## Limiting mass transfer under a round stagnation flow

**Result.** Let a round jet meet a flat wafer with outer radial velocity $u=ar$, where $r$ is the distance from the axis and $a$ is a constant rate. For a species of diffusivity $D$ in a liquid of kinematic viscosity $\nu$, the limiting coefficient at large $\mathrm{Sc}=\nu/D$ is

$$k=C_2\,a^{1/2}D^{2/3}\nu^{-1/6},\qquad C_2=0.850.$$

It does not depend on $r$.

**Premises.** The flow is steady, laminar and incompressible, and $u=ar$ holds outside the viscous layer over the whole wafer. The accelerator is a trace species without migration or reaction in the liquid. Its concentration is $c_b$ far away and zero at the wafer. The height above the wafer is $z$, the axial velocity $w$ is positive away from it, and $k$ is the arriving flux divided by $c_b$.

### Wrong attempt: planar coefficient

*This attempt is wrong.* It takes the planar stagnation flow, $u=ax$, and renames $x$ as $r$. Planar continuity then gives

$$\frac{\partial u}{\partial r}+\frac{\partial w}{\partial z}=0,\qquad w=-az\ \text{ in the outer flow}.$$

With the planar wall gradient, the attempt arrives at

$$k_{\text{wrong}}=C_1\,a^{1/2}D^{2/3}\nu^{-1/6},\qquad C_1=0.661.$$

### Symptom

Put the attempt's outer velocities into the divergence for a round flow:

$$\frac1r\frac{\partial(r\,ar)}{\partial r}+\frac{\partial(-az)}{\partial z}=2a-a=a\neq0.$$

The assumed flow does not conserve liquid volume.

### Faulty line

The fault is the continuity equation. A ring's circumference grows with $r$, so the correct line is

$$\frac1r\frac{\partial(ru)}{\partial r}+\frac{\partial w}{\partial z}=0,$$

which gives $w=-2az$ in the outer flow, up to a constant displacement of $z$.

### Mended derivation

**Flow.** Let $m=2$ for the round flow and $m=1$ for the planar one. Set $\eta=z\sqrt{a/\nu}$ and

$$u=ar f'(\eta),\qquad w=-m\sqrt{a\nu}\,f(\eta),$$

with $x$ in place of $r$ for $m=1$. Continuity holds, and the momentum equation along the wafer becomes

$$f'''+m f f''+1-f'^2=0,\quad f(0)=f'(0)=0,\quad f'(\infty)=1.$$

Write $\beta_m=f''(0)$. To find it, expand $f$ in powers of $\eta$ through $\eta^{20}$ and join the series at $\eta=1.3$ to the decaying solution. There $f''=\lambda(1-f')$, where

$$\lambda'=\lambda^2-mf\lambda-(1+f').$$

Expanding in the slow variation of the coefficients gives $\lambda\approx\lambda_0+\lambda_1+\lambda_2$, with

$$S=\sqrt{m^2f^2+4(1+f')},\quad \lambda_0=\frac{mf+S}{2},\quad \lambda_1=\frac{\lambda_0'}{S},\quad \lambda_2=\frac{\lambda_1'-\lambda_1^2}{S}.$$

The join yields $\beta_2=1.31$ and $\beta_1=1.23$.

**Concentration.** The boundary values do not depend on $r$, so $c=c_b\theta(z)$ satisfies the full transport equation, which reduces to $w\theta'=D\theta''$. With $\xi=\mathrm{Sc}^{1/3}\eta$,

$$\theta_{\xi\xi}+m\,\mathrm{Sc}^{2/3}f(\mathrm{Sc}^{-1/3}\xi)\,\theta_\xi=0.$$

Since $f=\beta_m\eta^2/2+O(\eta^3)$, the limit $\mathrm{Sc}\to\infty$ is

$$\theta_{\xi\xi}+\frac{m\beta_m}{2}\xi^2\theta_\xi=0,\qquad
\theta_\xi(0)=\left[\int_0^\infty e^{-m\beta_m\xi^3/6}\,d\xi\right]^{-1}.$$

The integral equals $\Gamma(4/3)\,(m\beta_m/6)^{-1/3}$. The flux is $Dc_b\,d\theta/dz$ at $z=0$, hence

$$k=D\,\mathrm{Sc}^{1/3}\sqrt{\frac a\nu}\;\theta_\xi(0)=C_m\,a^{1/2}D^{2/3}\nu^{-1/6},\qquad
C_m=\frac{(m\beta_m/6)^{1/3}}{\Gamma(4/3)}.$$

Setting $m=2$ proves the result.

### Size of the error at the wafer

Dividing the two coefficients gives

$$\frac{k_{\text{wrong}}}{k}=\left(\frac{\beta_1}{2\beta_2}\right)^{1/3}=0.777.$$

The planar coefficient is therefore 22.3 % too low, whatever the values of $a$, $D$ and $\nu$.

The relative concentration $\theta=c/c_b$ is plotted against the scaled height $\xi$ for the round and the planar flow, both in the limit $\mathrm{Sc}\to\infty$. The round-flow curve rises more steeply from the wafer and approaches the bulk value at a smaller height. The slope at $\xi=0$ is $C_m$, so the flatter start of the planar curve is the error in $k$.

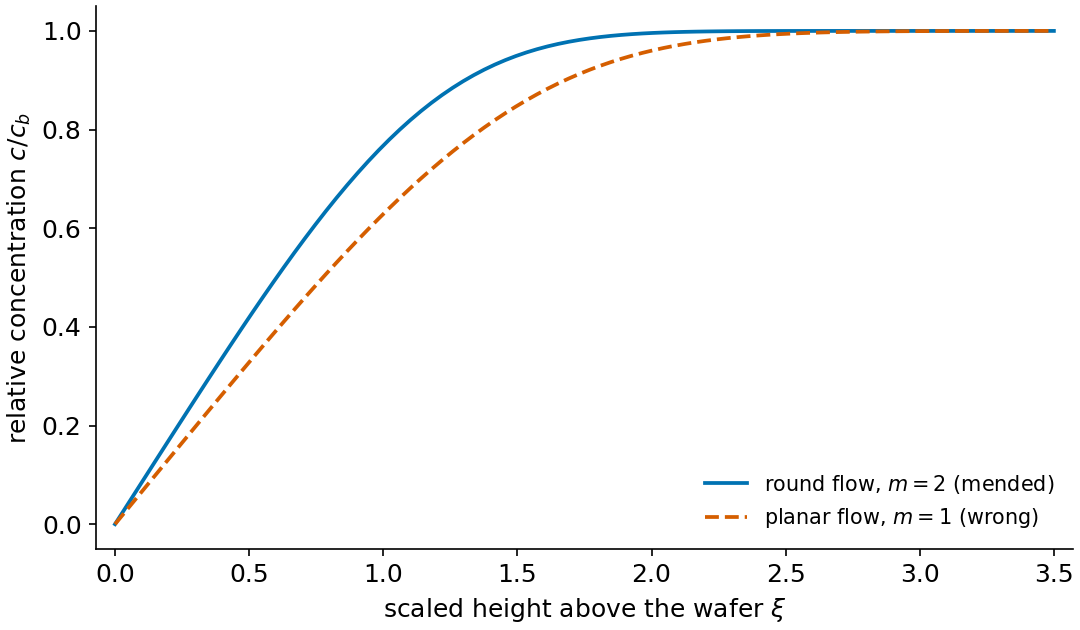

Consider a model bath with assumed values $a=10$ s⁻¹, $D=5 \times 10^{-10}$ m²/s, $\nu=10^{-6}$ m²/s and $c_b=0.01$ mol/m³. Let every arriving accelerator molecule adsorb, and let the assumed target coverage be $\Gamma_s=5 \times 10^{-6}$ mol/m². The filling time from a bare surface is $t=\Gamma_s/(kc_b)$, with the steady flux applied from the start.

| Quantity | Wrong | Mended |
|---|---:|---:|
| $k$ (m/s) | 1.32 × 10⁻⁵ | 1.69 × 10⁻⁵ |
| Flux $kc_b$ (mol m⁻² s⁻¹) | 1.32 × 10⁻⁷ | 1.69 × 10⁻⁷ |
| Filling time $t$ (s) | 38.0 | 29.5 |

The slip overstates the filling time by 28.6 %.